\section{Shape and width of the soft Coulomb gap}

Particles localised on random sites and repelling one another as $1/r$ have a single-particle density of states that vanishes at the chemical potential. The derivation below obtains the power law of this soft gap, its coefficient and its width from pair stability and a statistical closure. It treats $d$ dimensions and a repulsion $1/r^{\alpha}$ with $0<\alpha<d$; the Coulomb case is $\alpha=1$.

\subsection{Premises}

\textbf{Energy.} Site $i$ holds $n_i=0$ or $1$ particle. Tunnelling between sites is left out, and the temperature is zero. The energy is
\begin{equation}
H=\sum_i \varphi_i n_i+\frac12\sum_{i\neq j}V(r_{ij})(n_i-\nu)(n_j-\nu),\qquad V(r)=\frac{A}{r^{\alpha}},\quad A>0 .
\label{eq:H}
\end{equation}
Here $\varphi_i$ is a random site energy that includes the potential of fixed charges, and $\nu$ is a constant that sets the charge of an empty site. For holes on acceptors $\nu=1$: an acceptor with a hole is neutral, and one without a hole has charge $-e$. For the Coulomb repulsion in SI units
\begin{equation}
A=\frac{e^2}{4\pi\varepsilon_0\kappa},
\label{eq:A}
\end{equation}
with one dielectric constant $\kappa$ at all distances; in Gaussian units $A=e^2/\kappa$.

\textbf{Density of states.} The single-particle energy, measured from the chemical potential $\mu$, is
\begin{equation}
E_i=\varphi_i+\sum_{j\neq i}V(r_{ij})(n_j-\nu)-\mu .
\label{eq:Ei}
\end{equation}
Let $g(E)$ be the number of sites per unit volume (area for $d=2$) and unit energy. The bare density, before pair stability is imposed, is a constant $g_0$ for $|E|<B$ and zero outside, where $B$ may be infinite. The density is taken to be even, $g(-E)=g(E)$, so from here on $E>0$ denotes the distance from $\mu$.

\textbf{Closure.} Seen from a given site, the sites of opposite occupation form a Poisson process in space and energy with density $g(E')$, the same function that is sought. Each unstable pair is resolved by removing one of its two members from the band. Either member is chosen with probability $1/2$, independently for each pair. Stability against simultaneous transfers of several particles is not imposed.

\subsection{Pair stability}

The ground state minimises $H-\mu\sum_i n_i$. Adding or removing one particle must not lower this quantity, so occupied sites have $E_i\le 0$ and empty sites have $E_j\ge 0$.

Now move a particle from an occupied site $i$ to an empty site $j$. Since $H$ is linear in each $n_i$, removing the particle from $i$ changes $H-\mu\sum_i n_i$ by $-E_i$. The removal also lowers the energy of site $j$ from $E_j$ to $E_j-V(r_{ij})$, which is the cost of then adding the particle there. The total change must not be negative:
\begin{equation}
E_j-E_i-V(r_{ij})\ge 0 .
\label{eq:pair}
\end{equation}
With $E_j=E$ and $E_i=-E'$ this reads $A/r_{ij}^{\alpha}\le E+E'$, or
\begin{equation}
r_{ij}\ge R(E,E')=\left(\frac{A}{E+E'}\right)^{1/\alpha}.
\label{eq:R}
\end{equation}
Two sites of opposite occupation that both lie close to $\mu$ must therefore be far apart.

\subsection{Self-consistent equation}

Let $v_d$ be the volume of the unit ball, $v_2=\pi$ and $v_3=4\pi/3$, and let $s=d/\alpha>1$. The number of partners that violate (\ref{eq:R}) with a site at $E$ is Poisson distributed with mean
\begin{equation}
m(E)=\int_0^{B}g(E')\,v_dR^d\,dE'=v_dA^{s}\int_0^{B}\frac{g(E')}{(E+E')^{s}}\,dE' .
\label{eq:m}
\end{equation}
With $k$ such partners the site is retained with probability $2^{-k}$. Its overall probability of being retained is
\begin{equation}
\sum_{k=0}^{\infty}\frac{e^{-m}m^k}{k!}\,2^{-k}=e^{-m/2}.
\label{eq:poisson}
\end{equation}
Multiplying the bare density by this probability gives, for $0<E<B$,
\begin{equation}
g(E)=g_0\,e^{-KJ(E)},\qquad J(E)=\int_0^{B}\frac{g(E')}{(E+E')^{s}}\,dE',\qquad K=\frac{v_d}{2}A^{s}.
\label{eq:sc}
\end{equation}

\subsection{The gap is soft}

Equation (\ref{eq:sc}) gives $g\le g_0$. Because $J$ decreases as $E$ grows, $g$ increases with $E$ inside the band. Two bounds follow.

\textbf{Lower bound.} Replacing $g(E')$ by $g_0$ and $B$ by infinity can only increase $J$, so $J(E)\le g_0E^{1-s}/(s-1)$. With the energy $\Delta$ defined by
\begin{equation}
\Delta^{s-1}=\frac{Kg_0}{s-1},
\label{eq:Delta}
\end{equation}
this becomes
\begin{equation}
g(E)\ge g_0\exp\left[-\left(\frac{\Delta}{E}\right)^{s-1}\right].
\label{eq:lower}
\end{equation}
The density is thus nonzero at every $E$ with $0<E<B$, and it approaches $g_0$ where $E\gg\Delta$.

\textbf{Upper bound.} For $2E<B$, keep only the part $E<E'<2E$ of the integral, where $g(E')\ge g(E)$:
\begin{equation}
J(E)\ge g(E)\int_E^{2E}\frac{dE'}{(E+E')^{s}}=\frac{c_s}{s-1}\,g(E)\,E^{1-s},\qquad c_s=2^{1-s}-3^{1-s}>0 .
\label{eq:Jlow}
\end{equation}
Since $KJ=\ln(g_0/g)$, pair stability with the closure bounds the density by
\begin{equation}
g(E)\le\frac{s-1}{c_sK}\,E^{s-1}\ln\frac{g_0}{g(E)} .
\label{eq:upper}
\end{equation}
As $E\to0$ the increasing function $g$ has a limit. If that limit were positive, the right-hand side of (\ref{eq:upper}) would tend to zero while the left-hand side would not. Hence $g(E)\to0$ as $E\to0$.

\subsection{Exponent and coefficient}

Suppose that $g$ follows a power law near $\mu$, so that $g(E)/E^{p}\to C$ as $E\to0$ with $C>0$ and $p>0$. Then $\ln[g_0/g(E)]=p\ln(1/E)+O(1)$, with $E$ in a fixed energy unit. By (\ref{eq:sc}) this must equal $KJ(E)$. There are three cases.

\begin{itemize}
\item If $p<s-1$, (\ref{eq:Jlow}) makes $J$ grow at least as fast as the diverging power $E^{p+1-s}$. This contradicts the logarithmic growth of $\ln(g_0/g)$.
\item If $p>s-1$, the function $g(E')E'^{-s}$ is integrable at $E'=0$. Then $J$ stays finite as $E\to0$ and $g$ has a positive limit, which contradicts $g\to0$.
\item The remaining value is $p=s-1$.
\end{itemize}

To find $C$ for $p=s-1$, choose any $\eta>0$, and then $\epsilon>0$ so small that $g(E')$ differs from $CE'^{s-1}$ by less than the fraction $\eta$ for $E'<\epsilon$. The part of $J$ from $E'>\epsilon$ is bounded as $E\to0$. The part from $E'<\epsilon$ lies between $(1-\eta)CL$ and $(1+\eta)CL$, where the substitution $E'=Et$ gives
\begin{equation}
L=\int_0^{\epsilon/E}\frac{t^{s-1}}{(1+t)^{s}}\,dt=\ln\frac1E+O(1),
\label{eq:L}
\end{equation}
because the integrand is $1/t+O(1/t^2)$ at large $t$. Since $\eta$ is arbitrary, $J(E)/\ln(1/E)\to C$. Equating the coefficients of the logarithms gives $s-1=KC$, so
\begin{equation}
g(E)\simeq\frac{2}{v_d}\left(\frac d\alpha-1\right)A^{-d/\alpha}\,|E|^{d/\alpha-1},\qquad E\to0 .
\label{eq:shape}
\end{equation}
The bare density $g_0$ has dropped out.

A second route confirms the coefficient. For $B\to\infty$, the logarithmic derivative of (\ref{eq:sc}) is
\begin{equation}
\frac{g'(E)}{g(E)}=sK\int_0^\infty\frac{g(E')}{(E+E')^{s+1}}\,dE' .
\label{eq:derivative}
\end{equation}
Insert $g=CE^{s-1}$ and substitute $E'=Et$, then $w=t/(1+t)$. The integral becomes $(C/E)\int_0^1w^{s-1}dw=C/(sE)$. The right-hand side is $KC/E$ and the left-hand side is $(s-1)/E$, so again $C=(s-1)/K$.

For the Coulomb repulsion, $\alpha=1$, the two cases are
\begin{equation}
g(E)\simeq\frac{3}{\pi}\frac{E^2}{A^3}\quad(d=3),\qquad
g(E)\simeq\frac{2}{\pi}\frac{|E|}{A^2}\quad(d=2).
\label{eq:coulomb}
\end{equation}

\subsection{Width}

Define the width, measured from $\mu$ to one side, as the energy at which the limiting power law, extrapolated, reaches $g_0$. The condition $C\Delta^{s-1}=g_0$ with $C=(s-1)/K$ is (\ref{eq:Delta}), so the matching energy is the same $\Delta$ that governs the recovery of the bare density in (\ref{eq:lower}). For the Coulomb repulsion
\begin{equation}
\Delta=\left(\frac{\pi g_0}{3}\right)^{1/2}A^{3/2}\quad(d=3),\qquad
\Delta=\frac{\pi}{2}\,g_0A^2\quad(d=2).
\label{eq:width}
\end{equation}
In Gaussian units these are $\Delta\propto e^3g_0^{1/2}/\kappa^{3/2}$ and $\Delta\propto e^4g_0/\kappa^2$.

\subsection{Illustration: a model of boron-doped silicon}

Consider a three-dimensional model of Si:B with an acceptor density $N$ equal to 85 percent of the critical density, for which 4 × 10¹⁸ cm$^{-3}$ is assumed. Donors compensate half of the acceptors, and the other half hold one hole each. The bare acceptor band is flat, centred on $\mu$, with an assumed full width $W=2B$ of 20 meV. Then
\begin{equation}
g_0=\frac NW ,
\end{equation}
which is 1.70 × 10²⁰ eV$^{-1}$\,cm$^{-3}$ for $N$ equal to 3.40 × 10¹⁸ cm$^{-3}$.

The compiled static dielectric constant of silicon is 11.7 (300 K; Ioffe Institute). The model uses this host value at zero temperature too, and multiplies it by an assumed factor 7 for the polarisation of the acceptor system. This gives $\kappa$ equal to 81.9, and (\ref{eq:A}) gives $A$ equal to 17.6 meV\,nm.

From (\ref{eq:coulomb}), the coefficient of $E^2$ in the limiting law is 1.76 × 10¹⁷ meV$^{-3}$\,cm$^{-3}$. From (\ref{eq:width}), the width is
\begin{equation}
\Delta=\left(\frac{\pi N}{3W}\right)^{1/2}\left(\frac{e^2}{4\pi\varepsilon_0\kappa}\right)^{3/2},
\end{equation}
which is 0.984 meV on each side of the chemical potential.

The density of states $g/g_0$ is confined between the lower bound (\ref{eq:lower}) and the upper bound obtained by solving (\ref{eq:upper}) as an equality, both plotted against $E$ for $N$ equal to 3.40 × 10¹⁸ cm$^{-3}$, $W$ equal to 20 meV and $\kappa$ equal to 81.9. The limiting quadratic law, cut off at $g_0$, lies between the bounds at small $E$ but crosses the upper one just before $\Delta$. The bounds approach $g_0$ only gradually beyond $\Delta$, so the width marks a smooth crossover and not a sharp edge.

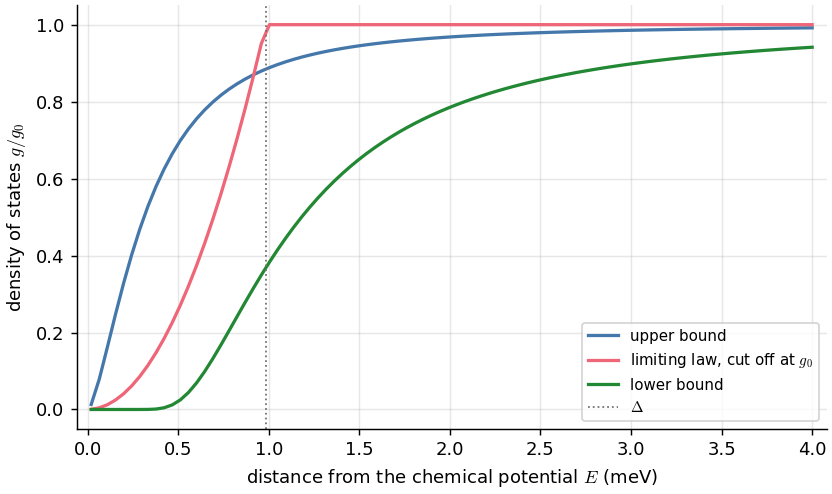

The width is less than a tenth of $W$, so the gap lies inside the assumed band. As $E$ approaches the band edge $W/2$, the lower bound (\ref{eq:lower}) tends to 0.990 $g_0$. Two sites of opposite occupation, each at distance $\Delta$ from $\mu$, must by (\ref{eq:R}) be at least $A/(2\Delta)$ apart, which is 8.94 nm. This exceeds the mean acceptor spacing $N^{-1/3}$ of 6.65 nm.